# Fan-in limit of a domino OR gate: leakage against keeper contention

A domino OR gate stores its answer as charge on one node. Two demands meet there. The keeper must replace the charge that leaks through every off leg, and it must yield when a single leg turns on. The first demand sets a smallest keeper, the second a largest one, and together they limit the number of inputs $N$.

Cover the text below each **Predict** question until you have written down an answer.

## 1. Circuit, conventions and premises

The dynamic node has capacitance $C$ and is precharged to the supply voltage $V_{DD}$. From it, $N$ identical n-channel transistors, the legs, lead in parallel to ground. A p-channel keeper connects the node to $V_{DD}$, and an inverter driven by the node drives both the output and the keeper's gate.

Write the node voltage as $V_{DD}-u$, so that $u$ is the **droop**. Evaluation starts at $t=0$ with $u(0)=0$, and precharge is then off. All currents are counted as positive magnitudes: leg currents raise $u$, and the keeper current lowers it. Gate voltages are measured from ground. The thermal voltage is $U_T=kT/q$, with Boltzmann constant $k$, temperature $T$ and elementary charge $q$.

The premises are these.

1. **Inverter.** The output stays low and the keeper's gate stays at ground while $u<u_t$. The output goes high when $u$ reaches the trip droop $u_t$.
2. **Keeper.** With its gate at ground, the keeper supplies
$$I_{\rm keep}(u)=I_K\,\min\!\left(\frac{u}{u_s},\,1\right),\qquad 0<u_s<u_t<V_{DD}.$$
Its current rises linearly up to the droop $u_s$ and then stays at its largest value $I_K$.
3. **On leg.** A leg with its input at $V_{DD}$ carries the constant current $I_{\rm on}$ for $0\le u\le u_t$.
4. **Off leg.** Below the threshold voltage $V_T$, the logarithm of the leg current rises with gate voltage at the constant slope $1/(mU_T)$, where $m$ is the slope factor. At $V_T$ this law gives the current $I_0$. The current does not depend on $u$ for $0\le u\le u_t$.
5. **Noise.** In the worst case for holding, all $N$ inputs sit at the steady voltage $V_n<V_T$ throughout evaluation.
6. **Contention.** The keeper's largest current obeys $I_K\le\kappa I_{\rm on}$, with $0<\kappa<1$.

All quantities belong to the same process corner and the same temperature.

## 2. Leakage of one leg

**Predict:** if the input noise rises by $mU_T$, does the leakage gain a fixed amount or a fixed factor?

Premise 4 states
$$\frac{d\ln I}{dV}=\frac{1}{mU_T}.$$
Integrate from $V_n$ to $V_T$, where the current is $I_0$:
$$\ln I_0-\ln I_L=\frac{V_T-V_n}{mU_T}.$$
Solving for the leakage $I_L$ of one leg gives
$$I_L=I_0\exp\!\left(\frac{V_n-V_T}{mU_T}\right).$$
So the leakage gains a factor: each rise of $V_n$ by $mU_T$ multiplies it by $e$. The exponent is negative because $V_n<V_T$, hence $I_L<I_0$.

The legs are in parallel, so their currents add. The total leakage is $NI_L$.

## 3. When does the keeper hold the node?

Let $A$ be the total current drawn by the legs. Charge conservation at the node reads
$$C\frac{du}{dt}=A-I_K\min\!\left(\frac{u}{u_s},1\right),\qquad 0\le u<u_t.$$
For the noisy but logically low inputs, $A=NI_L$.

**Predict:** the keeper supplies nothing at $u=0$. Does the node therefore trip for every nonzero leakage?

### Case 1: $A\le I_K$

Start on the linear branch, $u\le u_s$. The equation becomes
$$C\frac{du}{dt}=A-\frac{I_K}{u_s}u.$$
Its solution with $u(0)=0$ is
$$u(t)=\frac{A}{I_K}u_s\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{Cu_s}{I_K}.$$
To check it, differentiate:
$$C\frac{du}{dt}=C\,\frac{A u_s}{I_K}\,\frac{I_K}{Cu_s}\,e^{-t/\tau}=A\,e^{-t/\tau}.$$
The right side of the differential equation is $A-A(1-e^{-t/\tau})=Ae^{-t/\tau}$, which is the same.

The bracket is below 1 at every finite time, and $A/I_K\le1$. Hence $u(t)<u_s$, the linear branch remains the correct one, and the node never reaches $u_t$. Leakage makes the node droop until the keeper current balances it, and the droop settles toward
$$u_\infty=\frac{A}{I_K}u_s.$$

### Case 2: $A>I_K$

The keeper current is at most $I_K$, so
$$C\frac{du}{dt}\ge A-I_K>0.$$
The droop grows at no less than a fixed positive rate and reaches $u_t$ in a finite time. The output then goes high although no input is logically high.

The two cases exhaust the possibilities. For an evaluation of unlimited length, the node holds if and only if
$$NI_L\le I_K.$$

## 4. How long does the node take to trip?

**Predict:** a correct discharge through one on leg and a false discharge through many leaking legs look like different problems. Which single quantity distinguishes them in the node equation?

It is the drawn current $A$. For any $A>I_K$, separate the variables and integrate over the two keeper branches:
$$t_{\rm trip}(A)=C\int_0^{u_s}\frac{du}{A-I_Ku/u_s}+C\int_{u_s}^{u_t}\frac{du}{A-I_K}.$$
In the first integral set $w=A-I_Ku/u_s$. Then $du=-(u_s/I_K)\,dw$, and $w$ runs from $A$ to $A-I_K$:
$$\int_0^{u_s}\frac{du}{A-I_Ku/u_s}=\frac{u_s}{I_K}\int_{A-I_K}^{A}\frac{dw}{w}=\frac{u_s}{I_K}\ln\frac{A}{A-I_K}.$$
The second integrand is constant. Therefore
$$t_{\rm trip}(A)=C\left[\frac{u_s}{I_K}\ln\frac{A}{A-I_K}+\frac{u_t-u_s}{A-I_K}\right].$$

### What the contention fraction buys

Now let one input be high. The other legs can add to the discharge current but cannot oppose it, so the slowest case has $A=I_{\rm on}$. Without a keeper, the trip time would be
$$t_0=\frac{Cu_t}{I_{\rm on}}.$$
With a keeper, premise 6 gives $I_{\rm on}-I_{\rm keep}(u)\ge(1-\kappa)I_{\rm on}$ at every droop up to $u_t$. Put this lower bound on the net current into the time integral:
$$t_{\rm trip}(I_{\rm on})\le\frac{Cu_t}{(1-\kappa)I_{\rm on}}=\frac{t_0}{1-\kappa}.$$

**Predict:** you accept a discharge time of at most $r\,t_0$, with $r>1$. Which $\kappa$ guarantees it?

Set $1/(1-\kappa)=r$ and solve:
$$\kappa=1-\frac1r.$$
The contention fraction thus follows from a delay budget. A larger $\kappa$ permits a stronger keeper and loosens the guarantee on delay.

## 5. Joining the two demands

**Predict:** holding requires $I_K$ to be large enough, and contention requires it to be small enough. What must be true for a suitable $I_K$ to exist?

The two conditions form a chain:
$$NI_L\le I_K\le\kappa I_{\rm on}.$$
A value $I_K$ fits between the ends exactly when the left end does not exceed the right end:
$$NI_L\le\kappa I_{\rm on}.$$
This is necessary because of the chain. It is also sufficient, because the choice $I_K=\kappa I_{\rm on}$ then satisfies both conditions.

Divide by $I_L$, which is positive, and insert the leakage law from section 2:
$$N\le\frac{\kappa I_{\rm on}}{I_0\exp[(V_n-V_T)/(mU_T)]}.$$
Moving the exponential to the numerator reverses the sign of its exponent:
$$\boxed{N\le N^*=\kappa\,\frac{I_{\rm on}}{I_0}\exp\!\left(\frac{V_T-V_n}{mU_T}\right)}$$
Since $N$ is a whole number, the largest fan-in is
$$N_{\max}=\lfloor N^*\rfloor,$$
where the brackets mean rounding down. If $N^*<1$, not even a one-input gate meets both demands.

With the strongest permitted keeper, $I_K=\kappa I_{\rm on}$, the definition of $N^*$ gives $I_K=N^*I_L$. The settled droop from section 3 then takes a short form:
$$u_\infty=\frac{N}{N^*}u_s\qquad(N\le N^*).$$

## 6. Reading the limit backwards

**Predict:** you halve the fan-in. Does the tolerable noise double?

Fix $N$ and solve the boxed inequality for $V_n$. First isolate the exponential:
$$\exp\!\left(\frac{V_T-V_n}{mU_T}\right)\ge\frac{NI_0}{\kappa I_{\rm on}}.$$
The logarithm is increasing, so it preserves the inequality:
$$V_n\le V_T-mU_T\ln\frac{NI_0}{\kappa I_{\rm on}}.$$
Halving $N$ raises this noise limit by the fixed amount $mU_T\ln2$; it does not multiply it by two. The leakage law requires $V_n<V_T$, so this inverse formula applies when its logarithm is positive, that is, when $N>\kappa I_{\rm on}/I_0$.

## 7. Moving toward a low threshold

**Predict:** at a lower threshold the legs leak more, but they also conduct more when on. Which effect decides the fan-in?

The answer depends on what happens to the keeper. Keep $I_0$, $m$, $T$ and $V_n$ fixed while $V_T$ changes.

**Fixed keeper.** The holding condition is $N\le I_K/I_L$. If the threshold falls by $\delta$, with $V_n<V_T-\delta$, the leakage grows by $e^{\delta/(mU_T)}$. The holding limit becomes
$$\frac{I_K}{I_L}\,e^{-\delta/(mU_T)}.$$
A larger on-current relaxes the contention condition, but it does not enter this holding limit.

**Keeper readjusted to $I_K=\kappa I_{\rm on}$.** Now the on-current matters. Take the model law $I_{\rm on}=B(V_{DD}-V_T)^a$ with constants $B>0$ and $a>0$. The logarithm of the limit is
$$\ln N^*=\ln\frac{\kappa B}{I_0}+a\ln(V_{DD}-V_T)+\frac{V_T-V_n}{mU_T}.$$
Differentiate with respect to $V_T$:
$$\frac{d\ln N^*}{dV_T}=\frac{1}{mU_T}-\frac{a}{V_{DD}-V_T}.$$
This is positive when $V_{DD}-V_T>a\,mU_T$. Under that condition a lower threshold reduces the fan-in even though the keeper is strengthened along with the legs.

## 8. Numerical illustration: low-threshold fast corner

Take a model domino OR at 383 K with 150 mV of noise on every input. The table lists its assumed parameters, which represent a low-threshold fast corner.

| Assumed parameter | Value |
|---|---|
| Threshold voltage $V_T$ | 0.22 V |
| Slope factor $m$ | 1.3 |
| Leg current at threshold $I_0$ | 5 µA |
| On-current of one leg $I_{\rm on}$ | 200 µA |
| Contention fraction $\kappa$ | 0.1 |
| Keeper saturation droop $u_s$ | 0.1 V |
| Trip droop $u_t$ | 0.4 V |
| Node capacitance $C$, held fixed | 20 fF |

**Predict:** before computing, decide which three numbers you need to obtain $N^*$ from the two currents $I_L$ and $I_{\rm on}$.

They are $I_L$, $I_{\rm on}$ and $\kappa$, because $N^*=\kappa I_{\rm on}/I_L$.

**Leakage.** The thermal voltage is 33.0 mV, so $mU_T$ is 42.9 mV. One noisy leg leaks 0.978 µA.

**Keeper.** The strongest permitted keeper supplies 20 µA.

**Fan-in.** The quotient of these two currents is $N^*=$ 20.4. Rounding down gives

$$N_{\max}=\lfloor N^*\rfloor,$$

which is **20 inputs** for this model.

**Check on both sides of the limit.** With 20 legs the total leakage is 19.6 µA, below the keeper's largest current. The droop settles toward 97.8 mV, below $u_s$, and the output stays low. With 21 legs the leakage is 20.5 µA, above the keeper's largest current. The node then trips falsely after 11.4 ns. An evaluation that ends sooner escapes this error; one of unlimited length does not.

**Cost in delay.** One on leg trips the node in 43.9 ps, against 40 ps without a keeper. The ratio is 1.10, within the guaranteed bound $1/(1-\kappa)$ of 1.11.

**Trading inputs for noise.** A gate with 8 inputs and the same keeper tolerates steady noise up to 190 mV.

**A further threshold drop.** Let the threshold fall by another assumed 30 mV while the keeper, $I_0$ and the noise stay fixed. The holding limit falls to 10.2, which permits 10 inputs.

Compared with the original threshold of 0.22 V, the lowered one of 0.19 V reduces the holding limit by the same factor at every noise voltage, so the two lines are parallel on the logarithmic axis. Plotted is $I_K/I_L$ before rounding down, against $V_n$, with $I_K=$ 20 µA, $I_0=$ 5 µA, $m=$ 1.3 and $T=$ 383 K held fixed. Both limits fall exponentially as the noise rises, and the vertical line marks the noise of this example.

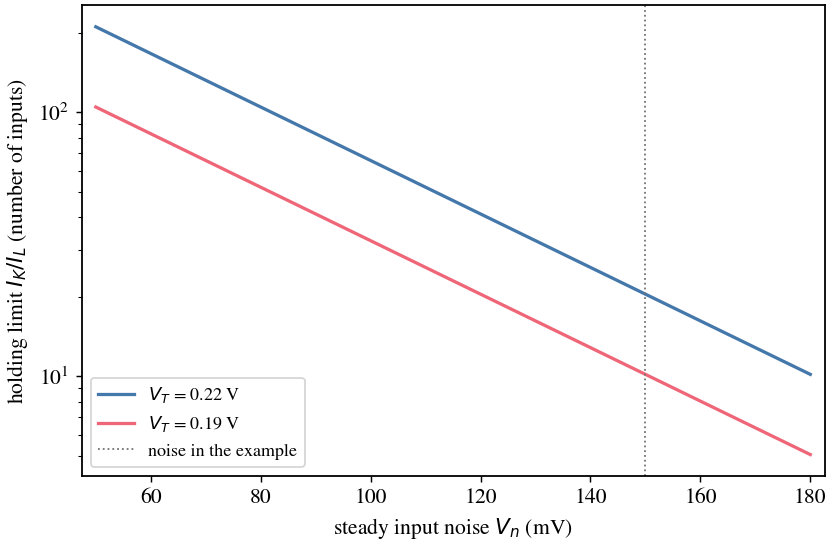

